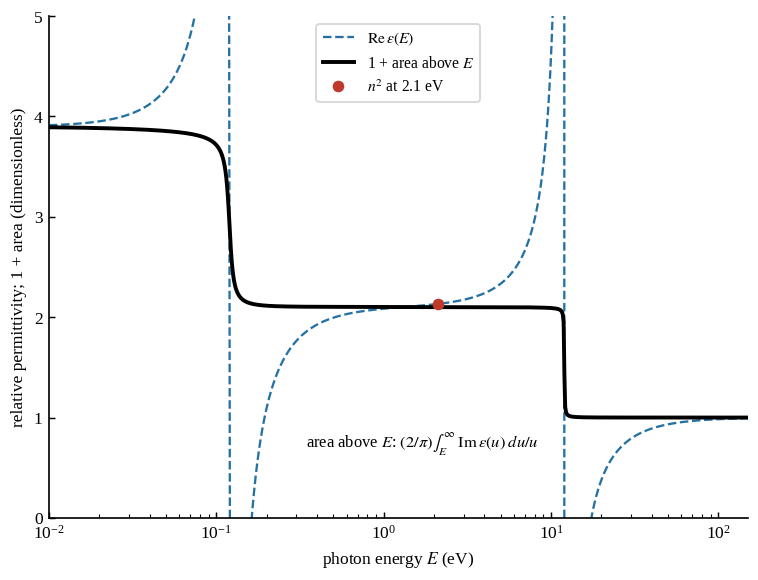

**Exercise**

The figure shows a model of silica glass with two weakly damped oscillators, one for the lattice and one for the electrons. Their strengths reproduce the glass's static permittivity and visible refractive index; their energies are round, illustrative choices, not a fit to a measured spectrum. The solid curve adds to the vacuum's 1 all the weighted absorption lying above $E$.

After each resonance the dashed curve leaves through the bottom of the frame, where $\mathrm{Re}\,\varepsilon=0$, and re-enters at a higher energy. Call the resonance energy $E_0$ and the re-entry energy $E_z$.

1. Compare the heights of the two solid steps. Then compare the two distances from $E_0$ to $E_z$ along the logarithmic axis. Find a law that connects these distances to the solid curve, and explain the ordering you see.
2. Using only the solid curve, predict both values of $E_z$. Check them against the dashed curve.
3. Now soften the lattice: halve its force constant $\Phi$, keeping its mass $M$, effective charge $Z^*$, cell volume $V$ and the electronic response fixed. Predict the new static permittivity, $E_0$ and $E_z$ of the lattice. What happens to $E_z$ as $\Phi\to0$?

**Solution**

**1.** By the Kramers–Kronig relation at zero energy, the weighted area of an absorption band is that band's static contribution to $\varepsilon$. Each solid step therefore measures an oscillator's strength. Let $\varepsilon_l$ and $\varepsilon_h$ be the plateaus on the low- and high-energy sides of a step. The other oscillator is far away in energy, so near the resonance, outside its narrow damped core,

$$\varepsilon(E)\approx\varepsilon_h+\frac{\varepsilon_l-\varepsilon_h}{1-E^2/E_0^2}.$$

Setting this to zero gives

$$\frac{E_z}{E_0}=\sqrt{\frac{\varepsilon_l}{\varepsilon_h}},$$

the Lyddane–Sachs–Teller relation. A distance on the logarithmic axis measures the ratio $E_z/E_0$, so it depends on the *ratio* of the plateaus, not on their difference.

That explains the ordering: the lattice has the taller step but the shorter distance. At $E_z$ the material can sustain a longitudinal oscillation, stiffened by its own electric field. For the lattice, the faster electrons screen that field; above the electronic step only the vacuum's 1 remains.

**2.** The plateaus lie at about 3.9, 2.1 and 1.0, and the steps at about 0.12 and 12 eV. Hence

$$E_z^{\rm lat}\approx0.12\sqrt{3.9/2.1}\approx0.16\ \text{eV},\qquad
E_z^{\rm el}\approx12\sqrt{2.1/1.0}\approx17\ \text{eV}.$$

Follow the dashed curve down to the bottom edge on the right of each resonance: it meets the axis at these energies, within reading accuracy. One relation covers two resonances a factor of 100 apart in energy.

**3.** The lattice oscillator obeys

$$E_0=\hbar\sqrt{\Phi/M},\qquad \varepsilon_l-\varepsilon_h=\frac{(Z^*)^2}{\varepsilon_0V\Phi}.$$

Halving $\Phi$ doubles the step from 1.8 to 3.6, while the middle plateau stays put. The new static permittivity is $2.1+3.6=5.7$. The resonance moves to $0.12/\sqrt2\approx0.085$ eV, and

$$E_z\approx0.085\sqrt{5.7/2.1}\approx0.14\ \text{eV}.$$

The resonance has dropped by 29%, the zero by only about 14%. To see why, write the law as a difference of squares:

$$E_z^2-E_0^2=E_0^2\,\frac{\varepsilon_l-\varepsilon_h}{\varepsilon_h}
=\frac{\hbar^2(Z^*)^2}{\varepsilon_0VM\,\varepsilon_h}.$$

The force constant has cancelled. Softening lowers $E_0^2$ and raises the step in exact compensation, leaving the electric part of the longitudinal stiffness unchanged.

As $\Phi\to0$, the resonance goes to zero energy and the static permittivity diverges, but the zero stops at

$$E_z\to0.12\sqrt{1.8/2.1}\approx0.11\ \text{eV}.$$

Within this linear model, a transverse mode can therefore go completely soft while its longitudinal partner stays stiff. This is the pattern of a soft-mode ferroelectric approaching its instability.